\section{Exit times and exit probabilities of a finite basin}

\subsection{Premises and conventions}

A particle moves by jumps among $n$ transient states, which form the basin $\mathcal B$, and a finite set $\mathcal E$ of absorbing exits. The following premises hold.
\begin{enumerate}
\item A jump from $i\in\mathcal B$ to another state $j$ has a rate constant $k_{ij}\ge 0$ that depends neither on time nor on the path by which $i$ was reached.
\item The total escape rate $K_i$ of each basin state, summed over all its destinations, is positive.
\item From every basin state some exit can be reached through jumps of positive rate.
\end{enumerate}
The residence time in $i$ is then exponentially distributed with mean $\tau_i=1/K_i$. The destination is independent of the residence time and is $j$ with probability $k_{ij}/K_i$. For $i,j\in\mathcal B$ and $e\in\mathcal E$ define
\begin{equation}
T_{ij}=\frac{k_{ij}}{K_i}\ (i\ne j),\qquad T_{ii}=0,\qquad R_{ie}=\frac{k_{ie}}{K_i}.
\label{eq:TR}
\end{equation}
Probability distributions over the basin are row vectors. The vectors $\tau$ and $\mathbf 1$ (all entries one) are columns. With $D=\mathrm{diag}(K_1,\dots,K_n)$, let
\begin{equation}
A=D(I-T),\qquad G=DR,\qquad \kappa=G\mathbf 1 .
\label{eq:A}
\end{equation}
Thus $A_{ii}=K_i$ and $A_{ij}=-k_{ij}$ for $i\neq j$. The generator restricted to the basin is $-A$. The entry $G_{ie}=k_{ie}$ is an exit rate, and $\kappa_i$ is the total exit rate from $i$. Since each jump goes somewhere, $T\mathbf 1+R\mathbf 1=\mathbf 1$, and hence $A\mathbf 1=\kappa$.

\subsection{The fundamental matrix}

The element $(T^l)_{ij}$ is the probability that a particle started in $i$ is in basin state $j$ after $l$ jumps. A shortest path from $i$ to an exit visits no basin state twice, so it has at most $n$ jumps. Let $\varepsilon>0$ be the smallest probability of these paths over all starting states. The probability of still being in the basin after $n$ jumps is then at most $1-\varepsilon$ from any start. Because $T$ has no negative entries, repetition gives, entry by entry,
\begin{equation}
T^{qn}\mathbf 1\le(1-\varepsilon)^q\,\mathbf 1,\qquad q=0,1,2,\dots
\label{eq:bound}
\end{equation}
The row sums of $T^l$ do not grow with $l$, since $T\mathbf 1\le\mathbf 1$. The series $\sum_l T^l$ is therefore bounded by a convergent geometric series. From
\begin{equation}
(I-T)\sum_{l=0}^{L}T^l=I-T^{L+1}\longrightarrow I\qquad(L\to\infty)
\end{equation}
it follows that $I-T$ is invertible and
\begin{equation}
N\equiv(I-T)^{-1}=\sum_{l=0}^{\infty}T^l .
\label{eq:N}
\end{equation}
Summing occupation probabilities over jump numbers counts visits. Hence $N_{ij}$ is the mean number of visits to $j$ before exit, with the initial state counted as a visit.

\subsection{Mean exit times and exit probabilities}

Let $X_l$ be the state after $l$ jumps and $s_l$ the residence time there. The exit time is the sum of $s_l$ over all $l$ with $X_l\in\mathcal B$. All terms are nonnegative, so expectation and sum may be interchanged. With the conditional mean $\tau_j$ of $s_l$ given $X_l=j$, the mean exit time from $i$ is
\begin{equation}
\bar t_i=\sum_{l=0}^{\infty}\sum_{j\in\mathcal B}(T^l)_{ij}\,\tau_j=(N\tau)_i .
\label{eq:time}
\end{equation}
Exit through $e$ on jump $l+1$ requires presence in some $j$ after $l$ jumps, followed by the jump $j\to e$. These events are disjoint for different $l$ and $j$, so the exit probability is
\begin{equation}
P_{ie}=\sum_{l=0}^{\infty}\sum_{j\in\mathcal B}(T^l)_{ij}R_{je}=(NR)_{ie}.
\label{eq:prob}
\end{equation}
The probabilities are normalised, because $R\mathbf 1=(I-T)\mathbf 1$ gives $NR\mathbf 1=\mathbf 1$.

\subsection{The full survival probability}

Let $p(t)$ be the row of basin occupations at time $t$, with $p(0)=p_0$ and $p_0\mathbf 1=1$. Loss from $j$ and gain from the other basin states give
\begin{equation}
\frac{dp_j}{dt}=-K_jp_j+\sum_{i\ne j}p_ik_{ij}=-(pA)_j ,
\end{equation}
with the solution $p(t)=p_0e^{-At}$. The probability that exit has not yet occurred is
\begin{equation}
S(t)=p_0\,e^{-At}\,\mathbf 1 .
\label{eq:S}
\end{equation}

To integrate this expression, its decay is needed. Fix a time $t_0>0$. From every basin state a finite path leads to an exit, and its finitely many exponential residence times add up to less than $t_0$ with positive probability. The largest row sum $r$ of $e^{-At_0}$ is thus below one. The entries of $e^{-At}$ are probabilities, so its row sums are at most $r^m$ for $t\ge mt_0$, with $m$ a nonnegative integer. Consequently $e^{-At}$ and $t\,e^{-At}$ vanish as $t\to\infty$ and are integrable. By \eqref{eq:A} and \eqref{eq:N}, $A$ has the inverse $A^{-1}=ND^{-1}$, and
\begin{equation}
\int_0^\infty e^{-At}dt=A^{-1},\qquad \int_0^\infty t\,e^{-At}dt=A^{-2},
\label{eq:ints}
\end{equation}
where the second integral follows from the first by parts.

For a nonnegative random time, $\langle t\rangle=\int_0^\infty S\,dt$ and $\langle t^2\rangle=2\int_0^\infty tS\,dt$. Therefore
\begin{equation}
\langle t\rangle=p_0A^{-1}\mathbf 1=p_0N\tau,\qquad \langle t^2\rangle=2\,p_0A^{-2}\mathbf 1 .
\label{eq:moments}
\end{equation}
The first result recovers \eqref{eq:time}. The joint density of exit at time $t$ through $e$ is the probability flux
\begin{equation}
f_e(t)=\left(p_0e^{-At}G\right)_e,\qquad \int_0^\infty f_e\,dt=(p_0ND^{-1}DR)_e=(p_0NR)_e ,
\label{eq:joint}
\end{equation}
which recovers \eqref{eq:prob}.

Equation \eqref{eq:joint} also fixes a Monte Carlo move that replaces all jumps inside the basin. At any $t>0$, every basin state reachable from the initial ones is occupied with positive probability, and at least one of them has $\kappa_j>0$. Hence $S$ falls strictly from one to zero. For $\xi$ uniform on $(0,1)$, the equation $S(t)=\xi$ has one solution, which is an exit time with the correct distribution. The exit is then drawn with the conditional probabilities $f_e(t)/\sum_{e'}f_{e'}(t)$. The pair $(t,e)$ has the joint density $f_e(t)$.

\subsection{Late times}

Add the premise that the basin is irreducible: every basin state can be reached from every other without leaving $\mathcal B$. Choose $c>\max_iK_i$ and set $M=cI-A$. This matrix has no negative entries, a positive diagonal and an irreducible pattern, so it is primitive. By the Perron--Frobenius theorem it has a simple eigenvalue $\mu>0$ with a positive left eigenvector $u$ (a row) and a positive right eigenvector $v$ (a column). Every other eigenvalue $\mu'$ obeys $|\mu'|<\mu$, and no other eigenvalue has a positive eigenvector. For $A$ this means that $\lambda_1=c-\mu$ is real and simple, while every other eigenvalue $\lambda'=c-\mu'$ satisfies
\begin{equation}
\mathrm{Re}\,\lambda'\ge c-|\mu'|>c-\mu=\lambda_1 .
\end{equation}
Normalise $u\mathbf 1=1$. Multiplying $uA=\lambda_1u$ by $\mathbf 1$ from the right yields
\begin{equation}
\lambda_1=uA\mathbf 1=u\kappa>0 .
\label{eq:lambda}
\end{equation}
Now split the initial distribution as $p_0=C\,u+w$ with $C=p_0v/(uv)$, so that $wv=0$. The row $w$ lies in the invariant subspace of the remaining eigenvalues. Its contribution to $p(t)$ therefore decays faster than $e^{-\lambda_1t}$, and
\begin{equation}
\lim_{t\to\infty}e^{\lambda_1t}S(t)=C=\frac{p_0v}{uv} .
\label{eq:late}
\end{equation}
In the same limit the conditional exit probabilities tend to $(uG)_e/\lambda_1$.

For $p_0=u$ the remainder $w$ vanishes, and $S(t)=e^{-\lambda_1t}$ at all times. For other starts, compare the initial slope $S'(0)=-p_0\kappa$ with \eqref{eq:late}. A survival that is a single exponential must have the rate $\lambda_1$, since $C>0$. Hence $p_0\kappa\neq\lambda_1$ proves that $S$ is not a single exponential.

\subsection{Illustration: an interstitial near a dislocation core}

Consider a model interstitial impurity bound near a dislocation core in a crystalline semiconductor layer. State 1 is the core site, and states 2 and 3 are flanking sites on opposite sides of it. The assumed connectivity allows jumps $1\leftrightarrow2$ and $1\leftrightarrow3$, detachment $2\to a$ into the crystal on one side, and detachment $3\to b$ on the other. Detached states are absorbing. Each rate has the form $k=\nu\exp(-E/k_{\mathrm B}\Theta)$, with temperature $\Theta=600$~K and an assumed common prefactor $\nu=10$~ps$^{-1}$. The assumed barriers are
\begin{center}
\begin{tabular}{lcccccc}
jump & $1\to2$ & $1\to3$ & $2\to1$ & $3\to1$ & $2\to a$ & $3\to b$\\
$E$ (eV) & 0.80 & 0.85 & 0.60 & 0.55 & 0.65 & 0.55
\end{tabular}
\end{center}
All results below belong to this model.

The residence times are $\tau_1=380$~ns, $\tau_2=7.94$~ns and $\tau_3=2.08$~ns. The jump probabilities are $T_{12}=0.725$, $T_{13}=0.275$, $T_{21}=0.725$ and $T_{31}=0.500$, with $R_{2a}=1-T_{21}$ and $R_{3b}=1-T_{31}$. Solving $(I-T)\bar t=\tau$ and $(I-T)P=R$ by elimination gives, with $\Delta=1-T_{12}T_{21}-T_{13}T_{31}$,
\begin{equation}
\bar t_1=\frac{\tau_1+T_{12}\tau_2+T_{13}\tau_3}{\Delta},\qquad \bar t_2=\tau_2+T_{21}\bar t_1,
\end{equation}
\begin{equation}
P_{1a}=\frac{T_{12}R_{2a}}{\Delta},\qquad P_{2a}=R_{2a}+T_{21}P_{1a}.
\end{equation}
The mean exit times are $\bar t_1=1150$~ns from the core and $\bar t_2=838$~ns from site 2. The probabilities of leaving through $a$ are $P_{1a}=0.592$ and $P_{2a}=0.704$.

For the slowest rate, set $v_1=u_1=1$ before normalisation. The second and third components of $Av=\lambda v$ and $uA=\lambda u$ give
\begin{equation}
v_j=\frac{k_{j1}}{K_j-\lambda},\qquad u_j=\frac{k_{1j}}{K_j-\lambda},\qquad j=2,3,
\end{equation}
and the first component requires
\begin{equation}
g(\lambda)=K_1-\lambda-\frac{k_{12}k_{21}}{K_2-\lambda}-\frac{k_{13}k_{31}}{K_3-\lambda}=0 .
\end{equation}
Here $K_1$ is smaller than $K_2$ and $K_3$. On $[0,K_1]$ the function $g$ therefore falls steadily, from $g(0)=K_1\Delta>0$ to $g(K_1)<0$. Its one root there has positive eigenvectors and so equals $\lambda_1$. The result is $1/\lambda_1=1140$~ns.

Let the interstitial start on site 2, so that $p_0=(0,1,0)$. The initial decay rate $p_0\kappa=k_{2a}$ exceeds $\lambda_1$, which rules out a single exponential. The amplitude in \eqref{eq:late} is $C=0.733$, and \eqref{eq:moments} gives a ratio of standard deviation to mean of 1.31, compared with 1 for an exponential distribution. The survival probabilities are
\begin{center}
\begin{tabular}{lccc}
$t$ (ns) & $S(t)$ & $Ce^{-\lambda_1t}$ & $e^{-t/\bar t_2}$\\
5 & 0.871 & 0.730 & 0.994\\
500 & 0.473 & 0.473 & 0.551
\end{tabular}
\end{center}
At the earlier time the late-time form lies below the full survival. At the later time the two agree, whereas the single exponential with the correct mean overestimates survival. Exit time and exit side are also correlated: as $t\to0$ the conditional probability of exit through $a$ tends to 1, since site 2 connects directly to $a$ alone among the exits, while at late times it tends to 0.593.

When does the survival probability after a start on site 2 settle into its late-time form? The plot shows $S(t)$ for $p_0=(0,1,0)$ at $\Theta=600$~K with the barriers and prefactor given above, together with $Ce^{-\lambda_1t}$ and the single exponential with the correct mean. The full survival joins the late-time form within a few tens of nanoseconds, whereas the single exponential first overestimates survival and finally underestimates it.

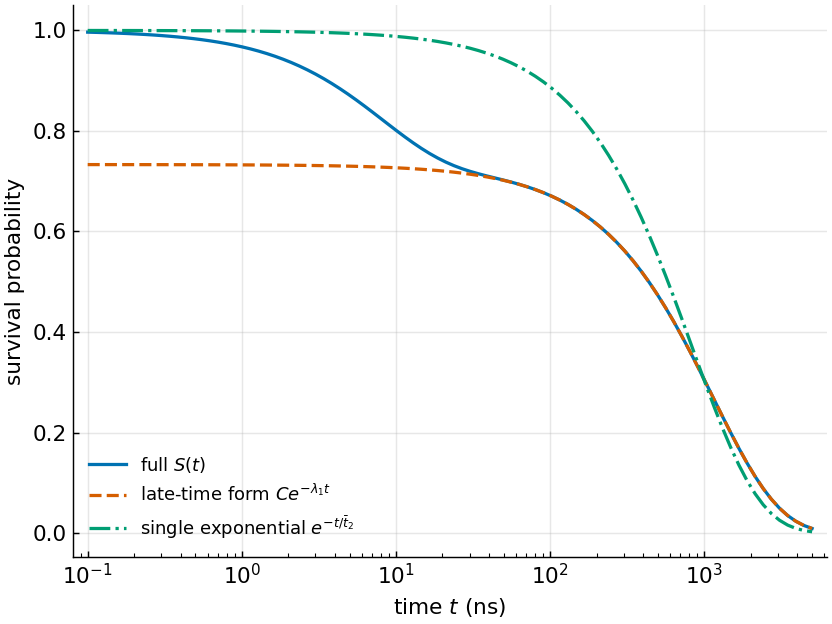

